# Margin comments on the single-step model and its KPZ coefficients

**Premises and conventions.** Columns $i=1,\dots,L$ carry heights $h_i$, and neighbouring heights differ by one unit:
$$\sigma_i=h_{i+1}-h_i=\pm1 .$$
The slopes are periodic, $\sigma_{i+L}=\sigma_i$, while the heights obey $h_{i+L}=h_i+mL$, with mean slope $m=\frac1L\sum_i\sigma_i$ and $|m|<1$. A local minimum has $(\sigma_{i-1},\sigma_i)=(-,+)$ and flips up by two at rate $p$. A local maximum has $(+,-)$ and flips down by two at rate $q$. Both rates are positive. Lengths are in column spacings and heights in units of one neighbour difference until physical units are restored. The growth equation near slope $m$, with $\phi=h-mx$, is
$$\partial_t\phi=c_0+c_1\partial_x\phi+\nu\,\partial_x^2\phi+\tfrac{\lambda}{2}(\partial_x\phi)^2+\eta,\qquad \langle\eta(x,t)\eta(x',t')\rangle=2D\,\delta(x-x')\delta(t-t').$$
For $\lambda\neq0$ the spatial delta function is replaced by a narrow smooth function of $x-x'$. That the model's large-scale behaviour follows this equation is a premise; the comments below fix $\lambda$ for all $p$ and $q$, and $\nu$ and $D$ at $p=q$.

## On "the stationary state is a product"

The statement concerns the slopes. A flip exchanges $\sigma_{i-1}$ and $\sigma_i$, so it conserves $m$, and the state space splits into sectors of fixed $m$.

Within a sector, give every slope configuration $C$ the same probability. Let $n_{\min}$ and $n_{\max}$ count the minima and maxima of $C$. The total rate out of $C$ is
$$p\,n_{\min}+q\,n_{\max}.$$
A transition into $C$ by an upward flip leaves a maximum at the flipped column, and one by a downward flip leaves a minimum. The total rate into $C$ is therefore
$$p\,n_{\max}+q\,n_{\min}.$$
Around the ring, changes from $-$ to $+$ alternate with changes from $+$ to $-$, so $n_{\min}=n_{\max}$. The two rates agree, and the uniform distribution is stationary. It is the unique stationary distribution of its sector, because exchanges of unequal neighbours connect all arrangements with the same number of plus signs.

The product distribution
$$P(\sigma)=\prod_{i=1}^{L}\frac{1+m\sigma_i}{2}$$
depends on $\sigma$ through $\sum_i\sigma_i$ alone. It is a mixture of uniform sector distributions and is therefore stationary too. Here $m$ denotes the expected slope. The slope of a ring drawn from this distribution is random, and the flips then conserve it.

## On "hence the velocity"

A column rises by two at each minimum flip and falls by two at each maximum flip. In the product state both local patterns have probability $\frac{1-m}{2}\cdot\frac{1+m}{2}$, so
$$v(m)=2p\,\frac{1-m^2}{4}-2q\,\frac{1-m^2}{4}=\frac{p-q}{2}\,(1-m^2).$$

On a ring of fixed slope, the numbers of plus and minus signs are $L(1\pm m)/2$. Choosing two different sites gives
$$P(-,+)=\frac{\frac{L(1-m)}{2}\cdot\frac{L(1+m)}{2}}{L(L-1)}=\frac{L}{L-1}\,\frac{1-m^2}{4}.$$
The fixed-slope velocity thus carries an extra factor $L/(L-1)$, which tends to 1 as $L\to\infty$ at fixed $m$.

## On "λ is the curvature of v(m)"

The nonlinear term also contains the fluctuating part of the slope, so one must show that this part adds no dependence on an imposed tilt. Put $\phi=ux+\psi(y,t)$ with $y=x+(c_1+\lambda u)t$. Then
$$\partial_t\phi=\partial_t\psi+(c_1+\lambda u)\partial_y\psi,\qquad \partial_x\phi=u+\partial_y\psi .$$
Insert these and cancel the terms linear in $\partial_y\psi$:
$$\partial_t\psi=c_0+c_1u+\tfrac{\lambda}{2}u^2+\nu\,\partial_y^2\psi+\tfrac{\lambda}{2}(\partial_y\psi)^2+\eta .$$
The noise is white in time and translation invariant in space, so its statistics are unchanged in the moving coordinate. The tilt $u$ is left in the additive constant alone. The stationary mean velocity is therefore
$$V(u)=V(0)+c_1u+\tfrac{\lambda}{2}u^2 .$$
Matching $V(u)$ to $v(m+u)$ through second order in $u$ gives
$$\lambda=v''(m)=-(p-q).$$
The sign follows from the loss of flippable sites: for $p>q$ a tilted surface has fewer minima per column and grows more slowly than a level one.

The velocity curve for $q/p=1/2$ arches downward from its maximum at $m=0$. Plotted is $v(m)/p$ in the product state against the mean slope, with $q/p$ held at 1/2, 1 and 3/2. The curvature of each curve is $\lambda/p$: it vanishes at $q=p$, where the velocity is zero at every slope, and is positive for $q/p=3/2$.

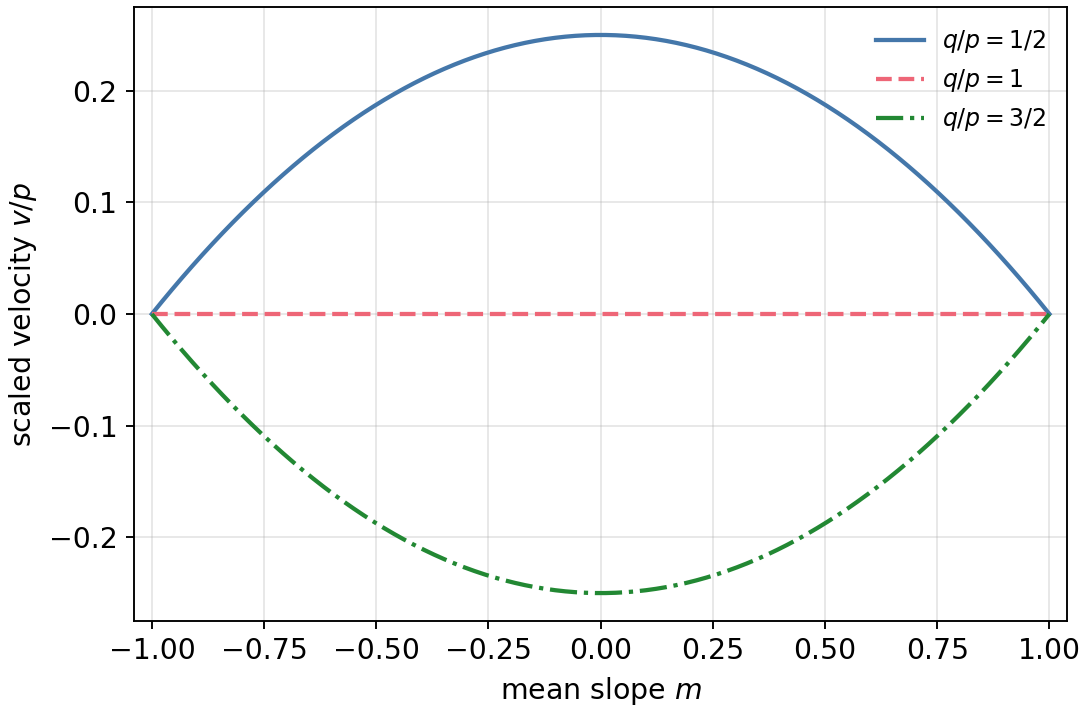

## On "the variance is 1 − m² per unit length"

The height difference over $r$ columns is a sum of $r$ slopes. In the product state these are independent, and each has variance $1-m^2$, because $\sigma_i^2=1$. Hence
$$\operatorname{Var}(h_{i+r}-h_i)=r(1-m^2),\qquad 0\le r\le L.$$

On a ring of fixed slope the $L$ slopes have a constant sum. Let $c$ be the covariance of two different slopes. Zero variance of the sum requires $L(1-m^2)+L(L-1)c=0$, so $c=-(1-m^2)/(L-1)$. Then
$$\operatorname{Var}(h_{i+r}-h_i)=r(1-m^2)+r(r-1)c=(1-m^2)\,\frac{r(L-r)}{L-1}.$$
For fixed $r$ and $L\to\infty$ this returns $r(1-m^2)$.

## On "the Edwards–Wilkinson limit"

Set $p=q$. Then $v(m)=0$ for every $m$, and $\lambda=0$. The remaining coefficients $\nu$ and $D$ follow from the flips.

**The coefficient ν.** The indicators of a minimum and a maximum at column $i$ are $(1-\sigma_{i-1})(1+\sigma_i)/4$ and $(1+\sigma_{i-1})(1-\sigma_i)/4$. Their products $\sigma_{i-1}\sigma_i$ cancel in the difference, which leaves
$$\frac{d\langle h_i\rangle}{dt}=2p\left\langle\frac{\sigma_i-\sigma_{i-1}}{2}\right\rangle=p\,\langle h_{i+1}-2h_i+h_{i-1}\rangle .$$
This equation is closed and holds for any initial distribution. A ripple $\langle h_i\rangle\propto\cos(ki)$ decays at the rate
$$\Gamma(k)=2p(1-\cos k)=4p\sin^2(k/2).$$
As $k\to0$, $\Gamma/k^2\to p$, so $\nu=p$.

**The coefficient D.** Let $X$ be the displacement of the ring-averaged height since $t=0$. It jumps by $\pm2/L$, at total rates $p\,n_{\min}$ upward and $p\,n_{\max}$ downward. Therefore
$$\frac{d\langle X^2\rangle}{dt}=\frac{4p}{L}\langle X(n_{\min}-n_{\max})\rangle+\frac{4p}{L^2}\langle n_{\min}+n_{\max}\rangle .$$
The first term vanishes because $n_{\min}=n_{\max}$. In the stationary state at fixed slope, each count has mean $L\,P(-,+)$, so
$$\langle X^2\rangle=\frac{2p(1-m^2)}{L-1}\,t .$$
In the continuum equation the spatial average integrates the noise alone, which gives $\langle X^2\rangle=2Dt/L$. Equating the two results yields
$$D=p(1-m^2)\frac{L}{L-1}\;\longrightarrow\;p(1-m^2)\qquad(L\to\infty).$$

**A check that uses both.** For $\lambda=0$, a Fourier mode $\hat\phi_k$ on the ring decays at rate $\nu k^2$ and receives noise of strength $2D/L$. Its stationary variance is $D/(L\nu k^2)$. The term $c_1\partial_x\phi$ would add a phase and leave this variance unchanged. With $k=2\pi n/L$ and $\theta=2\pi r/L$,
$$\operatorname{Var}(\phi_{i+r}-\phi_i)=\sum_{k\ne0}\frac{2D(1-\cos kr)}{L\nu k^2}=\frac{D}{\nu}\,\frac{L}{\pi^2}\sum_{n=1}^{\infty}\frac{1-\cos n\theta}{n^2}.$$
On $0\le\theta\le2\pi$ the function $\pi\theta/2-\theta^2/4$ has mean $\pi^2/6=\sum_n n^{-2}$ and cosine coefficients $-1/n^2$. Its periodic extension is continuous, and its Fourier series converges absolutely, so the last sum equals this function. Thus
$$\operatorname{Var}(\phi_{i+r}-\phi_i)=\frac{D}{\nu}\,r\left(1-\frac rL\right)=(1-m^2)\frac{r(L-r)}{L-1}.$$
This is the lattice variance found by counting slopes, including its finite-ring factor.

## On "in physical units"

Let $a$ be the column spacing and $b$ the height difference between neighbours, so a flip changes a height by $2b$. The physical slope is $s=bm/a$, and the velocity is $b\,v(m)$. Differentiating twice with respect to $s$ gives
$$\lambda_{\rm phys}=-(p-q)\frac{a^2}{b}.$$
The variance per unit length becomes $b^2(1-m^2)/a$ for $L\to\infty$. At $p=q$, the other coefficients are $\nu_{\rm phys}=pa^2$ and $D_{\rm phys}=ab^2D$, where $D$ is the lattice coefficient above.

## On balanced deposition and evaporation of GaAs units

Take a one-dimensional model cross-section in which an upward flip deposits one GaAs unit and a downward flip evaporates one. The assumed column spacing is $a=$ 0.4 nm, the assumed flip height is $2b=$ 0.3 nm, and the assumed rates are $p=q=$ 2 s$^{-1}$. The ring is 100 nm long, has 250 columns and zero mean slope, and starts in its stationary slope state. The observation time is 3600 s. The numbers below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Mean velocity and $\lambda_{\rm phys}$ | $p-q=0$ | 0 |
| $\nu_{\rm phys}$ | $pa^2$ | 0.320 nm² s⁻¹ |
| $D_{\rm phys}$ | $ab^2p\,L/(L-1)$ | 0.0181 nm³ s⁻¹ |
| Mean thickness deposited, evaporation not subtracted | $2b\,pt\,L/[4(L-1)]$ | 542 nm |
| Rms displacement of the average height | $b\sqrt{2pt/(L-1)}$ | 1.14 nm |
| Rms height difference across half the ring | $bL/(2\sqrt{L-1})$ | 1.19 nm |
| Decay time of the longest ripple | $1/[4p\sin^2(\pi/L)]$ | 792 s |

The mean evaporated thickness equals the mean deposited thickness, so the expected net growth is zero. The average height still wanders, by less than 1/100 of the deposited thickness in this example. Balance removes the drift and the nonlinear coefficient, while the individual flips continue to supply the noise $D$.